# Power-law voltage acceleration from multiple vibrational excitation

In the model of this page, a bond in a gate oxide breaks by collecting vibrational quanta one at a time from tunnelling electrons while it loses quanta to the lattice. Seven problems lead from the transition rates of one bond to a time to breakdown $t_{BD}\propto V^{-n}$, and then to a lifetime projection for a model nFET with 1.5 nm of SiO₂.

## Model and conventions

- The bond is a harmonic oscillator with quantum $\hbar\omega$ and bound levels $j=0,1,\dots,N$, where $N\ge1$.
- One more excitation from level $N$ breaks the bond. This step has the rate it would have on an unbounded harmonic ladder, and a broken bond does not re-form.
- The bond coordinate couples weakly and linearly to two independent baths without memory, the lattice and the tunnelling electrons. The level populations therefore obey rate equations.
- The gate voltage $V>0$ and the temperature $T$ are constant from $t=0$, when every bond is in level $0$.
- $U$ is the rate of the transition $0\to1$, $D$ is the rate of $1\to0$, and $r=U/D$. The elementary charge is $e$.

## Problem 1. Rates on the ladder

*Express all transition rates through $U$ and $D$. Then find $U$ and $D$ for a lattice in thermal equilibrium and electrons that are taken to add the same rate $w=\sigma J/e$ to both directions. Here $J$ is the gate current density, $\sigma$ is a constant cross-section, and $eV>\hbar\omega$.*

**Solution.** The bond coordinate is proportional to $b+b^\dagger$, where $b$ and $b^\dagger$ are the ladder operators, so it connects neighbouring levels. The squared matrix elements are

$$|\langle j+1|b^\dagger|j\rangle|^2=j+1,\qquad |\langle j-1|b|j\rangle|^2=j .$$

Every step exchanges the same energy $\hbar\omega$, so the bath factor in Fermi's golden rule does not depend on $j$. Hence

$$\Gamma_{j\to j+1}=(j+1)U,\qquad \Gamma_{j\to j-1}=jD. \tag{1}$$

Let $\gamma$ be the lattice's downward rate minus its upward rate between levels $0$ and $1$. Detailed balance fixes the ratio of upward to downward rate at $\exp(-\hbar\omega/k_BT)$. The lattice rates are then $\gamma n_B$ and $\gamma(1+n_B)$, with $n_B=1/[\exp(\hbar\omega/k_BT)-1]$. Rates from independent baths add:

$$U=w+\gamma n_B,\qquad D=w+\gamma(1+n_B). \tag{2}$$

It follows that $D-U=\gamma$ and $r<1$.

## Problem 2. Mean time to break one bond

*Find the mean time $\tau$ from level $0$ to the broken state.*

**Solution.** Let $\theta_j$ be the mean time needed to reach $j+1$ for the first time, starting from $j$. The bond stays in $j$ for a mean time $1/[(j+1)U+jD]$. With probability $jD/[(j+1)U+jD]$ it then steps down, after which it needs a further $\theta_{j-1}+\theta_j$. Thus

$$\theta_j=\frac{1+jD\,(\theta_{j-1}+\theta_j)}{(j+1)U+jD},$$

which rearranges to $(j+1)U\theta_j=1+jD\,\theta_{j-1}$.

With $y_j=(j+1)U\theta_j$ this reads $y_j=1+y_{j-1}/r$, starting from $y_0=1$. The solution is a geometric sum:

$$y_j=\sum_{i=0}^{j}r^{-i}=\frac{1-r^{j+1}}{(1-r)\,r^{j}} .$$

The bond has to pass through every level on its way up, so the times $\theta_j$ add:

$$\tau=\frac1U\sum_{j=0}^{N}\frac{1-r^{j+1}}{(j+1)(1-r)\,r^{j}} . \tag{3}$$

## Problem 3. The limit of weak pumping

*Find the breaking rate for $U\ll D$, and bound the error of this limit.*

**Solution.** For small $r$ the term $j=N$ in (3) carries the highest power of $1/r$. Factor out its leading part and count levels from the top with $l=N-j$. This gives $\tau=C(r)/R$, where

$$\boxed{R=(N+1)\,U\left(\frac UD\right)^{N}} \tag{4}$$

and

$$C(r)=\sum_{l=0}^{N}\frac{N+1}{N+1-l}\;r^{l}\;\frac{1-r^{N+1-l}}{1-r}. \tag{5}$$

The last fraction in (5) is a finite geometric sum. So $C$ is a polynomial with positive coefficients and $C(0)=1$, and it increases with $r$.

For an upper bound, use $(l+1)(N+1-l)-(N+1)=l(N-l)\ge0$. This shows that the first fraction is at most $l+1$. The last fraction is at most $1/(1-r)$, and $\sum_{l\ge0}(l+1)r^l=(1-r)^{-2}$. Therefore

$$1\le C(r)\le(1-r)^{-3}.$$

The breaking rate $1/\tau$ lies between $(1-r)^3R$ and $R$ for every $N$, and it approaches $R$ when $U\ll D$.

## Problem 4. Broken fraction as a function of time

*Show that for $r\ll1$ the broken fraction $f(t)$ follows a single exponential, apart from a short delay.*

**Solution.** The populations of the intact levels obey $\dot{\mathbf p}=-\mathbf L\mathbf p$. By (1), the nonzero entries of $\mathbf L$ are

$$L_{jj}=(j+1)U+jD,\qquad L_{j+1,j}=-(j+1)U,\qquad L_{j-1,j}=-jD .$$

The substitution $p_j=r^{j/2}z_j$ turns $\mathbf L$ into $\mathbf B^{\mathsf T}\mathbf B$, where $\mathbf B$ is bidiagonal with $B_{jj}=\sqrt{(j+1)U}$ and $B_{j,j+1}=-\sqrt{(j+1)D}$. The eigenvalues $\lambda_0\le\dots\le\lambda_N$ of $\mathbf L$ are therefore real and positive, and their product is

$$\prod_{k=0}^N\lambda_k=(\det\mathbf B)^2=(N+1)!\,U^{N+1}.$$

The probability density of the breaking time is $g(t)=(N+1)U\,p_N(t)$. By Cramer's rule its Laplace transform is

$$\tilde g(s)=\frac{(N+1)!\,U^{N+1}}{\det(s\mathbf 1+\mathbf L)}=\prod_{k=0}^{N}\frac{\lambda_k}{s+\lambda_k}.$$

The breaking time is thus distributed as a sum of independent exponential waits with rates $\lambda_k$. Its mean is $\tau=1/\lambda_0+\delta$, with the delay $\delta=\sum_{k\ge1}1/\lambda_k$.

As $U\to0$, $\mathbf L$ becomes triangular with diagonal $0,D,\dots,ND$, so $\lambda_k\to kD$ for $k\ge1$. The product of the eigenvalues then gives

$$\lambda_0\simeq\frac{(N+1)!\,U^{N+1}}{N!\,D^N}=R,\qquad \delta\simeq\frac1D\sum_{k=1}^N\frac1k .$$

This recovers (4) and shows that $\delta/\tau$ vanishes as $r^{N+1}$.

The probability density of the slow wait is at most $\lambda_0$. The chance that the fast waits push a breaking event past the time $t$ is therefore at most $\lambda_0\delta$:

$$0\le 1-\exp(-\lambda_0t)-f(t)\le\lambda_0\delta .$$

For $\delta\ll t$ and $\delta\ll\tau$ this gives

$$f(t)=1-\exp(-t/\tau). \tag{6}$$

## Problem 5. From broken bonds to breakdown

*Divide an oxide of area $A$ and thickness $d_{ox}$ into cubic cells of side $a$. There are $M=A/a^2$ columns, each with a whole number $K=d_{ox}/a$ of cells. Each cell holds one bond and becomes a defect when that bond breaks. All bonds have the same rates and break independently. The oxide breaks down when some column consists entirely of defects. Find the time $t_q$ by which a fraction $q$ of such oxides has failed.*

**Solution.** A given column is fully defective with probability $f^K$. The oxide survives if none of its $M$ columns is, so

$$1-q=(1-f^K)^M .$$

Solving for $f$ and inserting the result in (6) gives

$$f_q=\left[1-(1-q)^{1/M}\right]^{1/K},\qquad t_q=-\tau\ln(1-f_q). \tag{7}$$

For $f\ll1$ the failure law becomes $-\ln(1-q)\simeq M(t/\tau)^K$, a Weibull distribution with shape parameter $K$.

We define $t_{BD}$ and $f_{BD}$ as the values at $q=1-\exp(-1)$. The critical defect density is $N_{BD}=f_{BD}/a^3$. It is set by the geometry and does not depend on $V$. Under the conditions of (6), $\delta\ll t_q$ and $\delta\ll\tau$, the voltage dependence of $t_q$, and in particular of $t_{BD}$, is therefore that of $\tau$.

## Problem 6. The voltage exponent

*(a) Find $t_{BD}(V)$ if $U\propto V^m$ with $m>0$, $D$ is constant and $U\ll D$. (b) Now use the rates (2) with $w\propto V^m$ and constant $\gamma$ and $T$. Find the local exponent $n_{loc}=-d\ln t_{BD}/d\ln V$.*

**Solution.** (a) At fixed critical defect density, $t_{BD}\propto\tau=C/R$. For $r\ll1$ we have $C\simeq1$, and by (4) $R\propto U^{N+1}$ at constant $D$. Relative to a stress voltage $V_s$,

$$\boxed{t_{BD}(V)=t_{BD}(V_s)\left(\frac{V}{V_s}\right)^{-n},\qquad n=m(N+1)} \tag{8}$$

Each of the $N+1$ upward steps, including the one that breaks the bond, contributes a factor $V^m$.

(b) Equation (2) gives $dU/d\ln V=dD/d\ln V=mw$, and hence $dr/d\ln V=mw\gamma/D^2$. Differentiating $\ln R-\ln C$, with $C'=dC/dr$, yields

$$n_{loc}=mw\left[\frac{N+1}{U}-\frac ND-\frac{\gamma}{D^2}\frac{C'}{C}\right]. \tag{9}$$

Since $w/U=1-\gamma n_B/U$, the shortfall from $n=m(N+1)$ is

$$n-n_{loc}=m(N+1)\frac{\gamma n_B}{U}+mN\frac wD+m\frac{w\gamma}{D^2}\frac{C'}{C}. \tag{10}$$

The first term comes from thermal excitation, the second from de-excitation by the electrons, and the third from the finite value of $r$. All three are small compared with $n$ when

$$\gamma n_B\ll w\ll\gamma ,$$

which is the window in which the rates (2) meet the premises of (8).

All three terms are also positive, so $n_{loc}<n$. Integrating this inequality over $\ln V$ shows that (8), anchored at $V_s$, overestimates the model's lifetime at lower voltages.

## Problem 7. A 1.5 nm oxide stressed at 2.5 V

*An nFET with a gate oxide of 1.5 nm SiO₂ and a gate area of 1 × 10⁻⁸ cm² is stressed at $V_s$ = 2.5 V and 300 K. Describe it with the assumed parameters below, and take $J=J_s(V/V_s)^m$ at all voltages considered. The results are those of this model oxide.*

| Assumed parameter | Value |
|---|---|
| Vibrational quantum $\hbar\omega$ | 0.25 eV |
| Highest bound level $N$ | 9 |
| Lattice relaxation rate $\gamma$ | 1 × 10⁸ s⁻¹ |
| Cross-section $\sigma$ | 5 × 10⁻¹⁶ cm² |
| Current density at stress $J_s$ | 1000 A/cm² |
| Current exponent $m$ | 4 |
| Cell size $a$ | 0.75 nm |

*(a) Find $t_{BD}$ and the voltage exponent at stress. (b) Project $t_{BD}$ to lower voltages. (c) Find the highest voltage at which a product with a total gate area of 0.1 cm² keeps its failed fraction below 1 × 10⁻⁴ for 3 × 10⁸ s.*

**Solution.** (a) Breaking a bond takes a net energy $(N+1)\hbar\omega$ = 2.5 eV. At stress the electrons supply $w$ = 3.12 × 10⁶ s⁻¹, against a thermal rate $\gamma n_B$ = 6310 s⁻¹. The ratios $\gamma n_B/w$ = 0.00202 and $w/\gamma$ = 0.0312 place the stress inside the window of Problem 6.

Equation (2) gives $r$ = 0.0303, and (4) gives $R$ = 6.78 × 10⁻⁷ s⁻¹. The factor (5) is $C$ = 1.067, below its bound of 1.097. The mean bond lifetime is $\tau=C/R$ = 1.57 × 10⁶ s.

The oxide has $K$ = 2 cells per column and $M$ = 1.78 × 10⁶ columns. From (7), $f_{BD}$ = 7.50 × 10⁻⁴, which corresponds to $N_{BD}$ = 1.78 × 10¹⁸ cm⁻³, and

**$t_{BD}$ = 1180 s.**

The eigenvalues of $\mathbf L$ give a delay $\delta$ = 2.79 × 10⁻⁸ s, far below both $t_{BD}$ and $\tau$, as (6) requires.

The power-law exponent is **$n=m(N+1)$ = 40**, and the local exponent (9) at stress is 38.6. The largest term in the shortfall (10) is de-excitation by the electrons, which contributes 1.09.

(b) The table compares the full model, equations (2), (3) and (7), with the power law (8) anchored at the stress point.

| $V$ (V) | $t_{BD}$, full model (s) | $t_{BD}$, power law (s) | $n_{loc}$ |
|---|---|---|---|
| 2.5 | 1180 | 1180 | 38.6 |
| 2.3 | 2.99 × 10⁴ | 3.32 × 10⁴ | 38.9 |
| 2.0 | 7.07 × 10⁶ | 8.89 × 10⁶ | 39.2 |
| 1.5 | 5.74 × 10¹¹ | 8.84 × 10¹¹ | 39.2 |
| 1.0 | 3.34 × 10¹⁸ | 9.77 × 10¹⁸ | 37.0 |

Between 2.5 V and 1.0 V the lifetime of the full model grows by a factor of 2.83 × 10¹⁵, and the power law overestimates it by a factor of 2.9. At 1.0 V the largest term in (10) is thermal excitation, which contributes 2.93.

How close does the local exponent come to $n$ = 40 as the voltage changes? The plot shows $n_{loc}$ from (9) for the assumed parameters at 300 K, together with $n$ reduced by only the first or only the second term of (10). The local exponent passes through a broad maximum just below $n$, and it is pulled down by thermal excitation at low voltage and mainly by de-excitation by the electrons at high voltage.

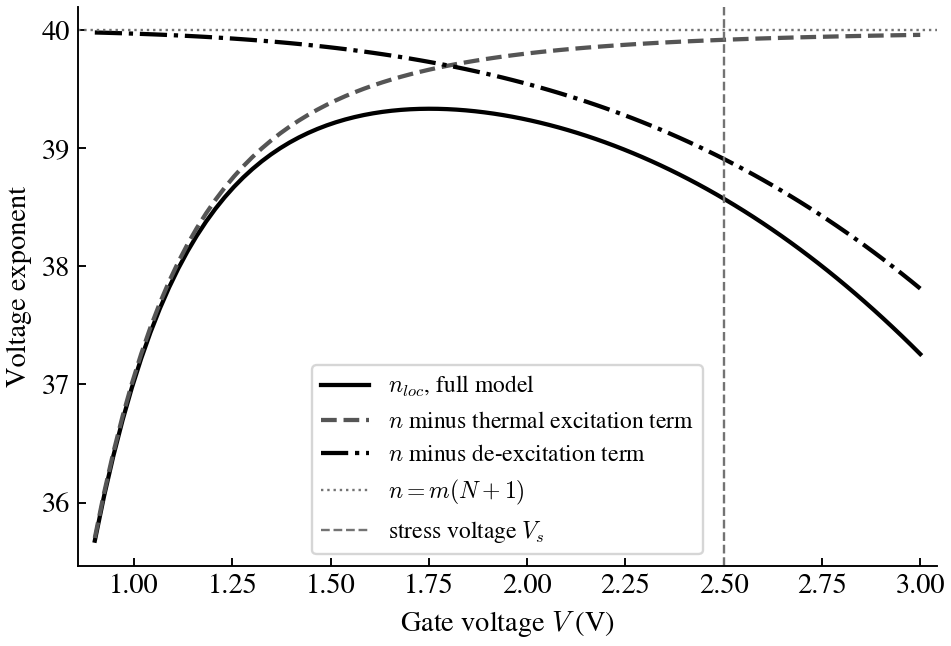

(c) The product has $M$ = 1.78 × 10¹³ columns. For $q$ = 1 × 10⁻⁴, equation (7) gives $f_q$ = 2.37 × 10⁻⁹ and $t_q(V_s)$ = 0.00374 s, which is still far above $\delta$. Since $t_q$ has the same voltage dependence as $t_{BD}$, setting it equal to the required life $t_{life}$ in (8) gives

$$V_{max}=V_s\left[\frac{t_q(V_s)}{t_{life}}\right]^{1/n}.$$

The power law yields $V_{max}$ = 1.33 V. Solving $t_q(V)=t_{life}$ with the full model yields **$V_{max}$ = 1.32 V**, which is lower by 18 mV before rounding.